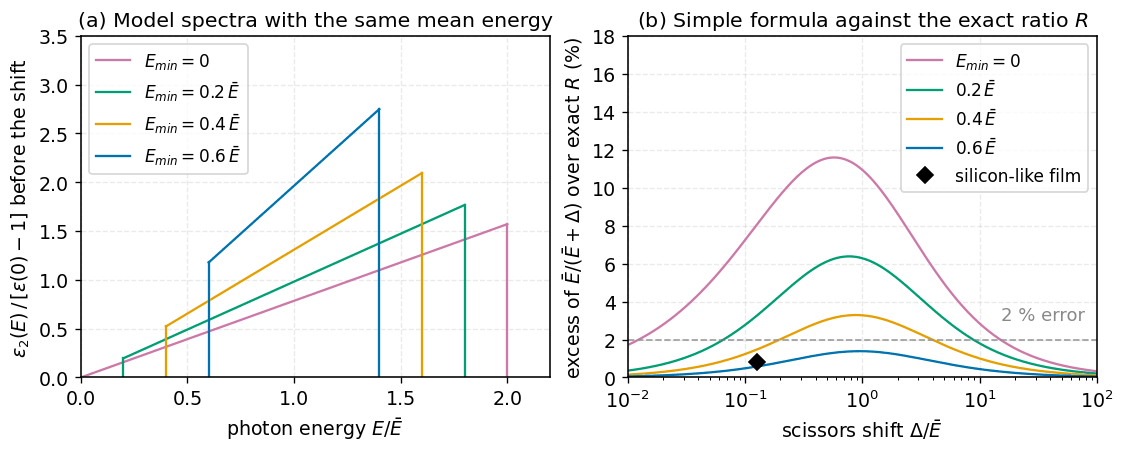

**Prediction: reverse the sign of the scissors shift.** The curves in panel (b) are for empty bands moved up, as one does when the starting calculation gives too small a gap. Suppose instead that the gap starts too wide, as it usually does in Hartree–Fock, and the bands must come down by $\delta=-\Delta>0$. The same four model spectra then give a very different panel (b).

The argument starts in panel (a). Every sloping line, extended downwards, passes through the origin, so $\varepsilon_2/E$ is constant within each window. This is the weight with which transitions enter the static response. With dipole matrix elements unchanged by the shift, the ratio of $\varepsilon(0)-1$ after the shift to its value before is therefore a uniform average of $E/(E-\delta)$:

$$R=1+\frac{\delta}{2w}\ln\frac{\bar E+w-\delta}{\bar E-w-\delta},\qquad w=\bar E-E_{min}.$$

Here $\bar E$ is the mean energy under that weight, and $E_{min}$ is the lower edge of the window. The simple formula becomes $\bar E/(\bar E-\delta)$.

**The curves should lie below zero.** For an upward shift, the averaged function $E/(E+\Delta)$ is concave in $E$, and the simple formula overestimates $R$. For a downward shift the function is convex, and the formula underestimates it.

**The humps should disappear.** In the drawn panel, a large upward shift makes the width of the spectrum unimportant compared with its distance from zero, and the error dies away. A downward shift brings the window towards zero energy, where its width matters more and more. Each curve should fall steadily until $\delta$ reaches $E_{min}$, and end there. The pink curve should be missing altogether, since its window has no gap to give up.

**The blue curve should lose its immunity.** As drawn, it stays under the dashed line for every upward shift. Downwards, at $\delta=0.2\,\bar E$, the exact ratio is $1+0.25\ln 3=1.275$ against 1.250 from the formula, an error of already $-1.9\,\%$. At $\delta=0.5\,\bar E$ the values are 2.37 and 2.00, and the error is about $-16\,\%$.

The predicted limits for an error no larger than 2 % in magnitude are:

| Window | Largest downward shift |
|---|---|
| $E_{min}=0.6\,\bar E$ | about $0.20\,\bar E$ |
| $E_{min}=0.4\,\bar E$ | about $0.10\,\bar E$ |
| $E_{min}=0.2\,\bar E$ | about $0.045\,\bar E$ |

Compare the second row with the place where the orange curve first crosses the dashed line: reversing the sign halves the usable shift. Nor is there a second safe range at large shifts, like the one to the right of the orange hump.

For these three windows, one rule covers the table: **the simple formula is good to 2 % for downward shifts up to one fifth of $E_{min}$.** The mean energy sets the size of the correction, but the distance to the absorption edge limits how far the formula can be trusted.

The black diamond offers a test on a less schematic spectrum, that of an independent-electron pseudopotential model resembling silicon. For a modest spread $\sigma$ of transition energies about $\bar E$, the fractional excess is approximately

$$\frac{\sigma^2\Delta}{\bar E(\bar E+\Delta)^2}.$$

Reversing a shift of $0.127\,\bar E$ changes its sign and multiplies its size by $(1.127/0.873)^2\approx1.7$. Take the diamond's height, apply that factor, and plot the result below zero: the film should still lie inside the 2 % band. This is an estimate from the spread alone; an asymmetric spectrum would move the point somewhat.

The final plunge near $\delta=E_{min}$ belongs to the model. The vertical left edges in panel (a) put finite absorption right at the threshold, so $R$ diverges logarithmically as the threshold reaches zero. An ordinary three-dimensional direct edge, where $\varepsilon_2$ starts as $\sqrt{E-E_{min}}$, would keep $R$ finite, and the curve would end at a finite error. In an indirect material the prediction stops earlier, where the indirect gap closes.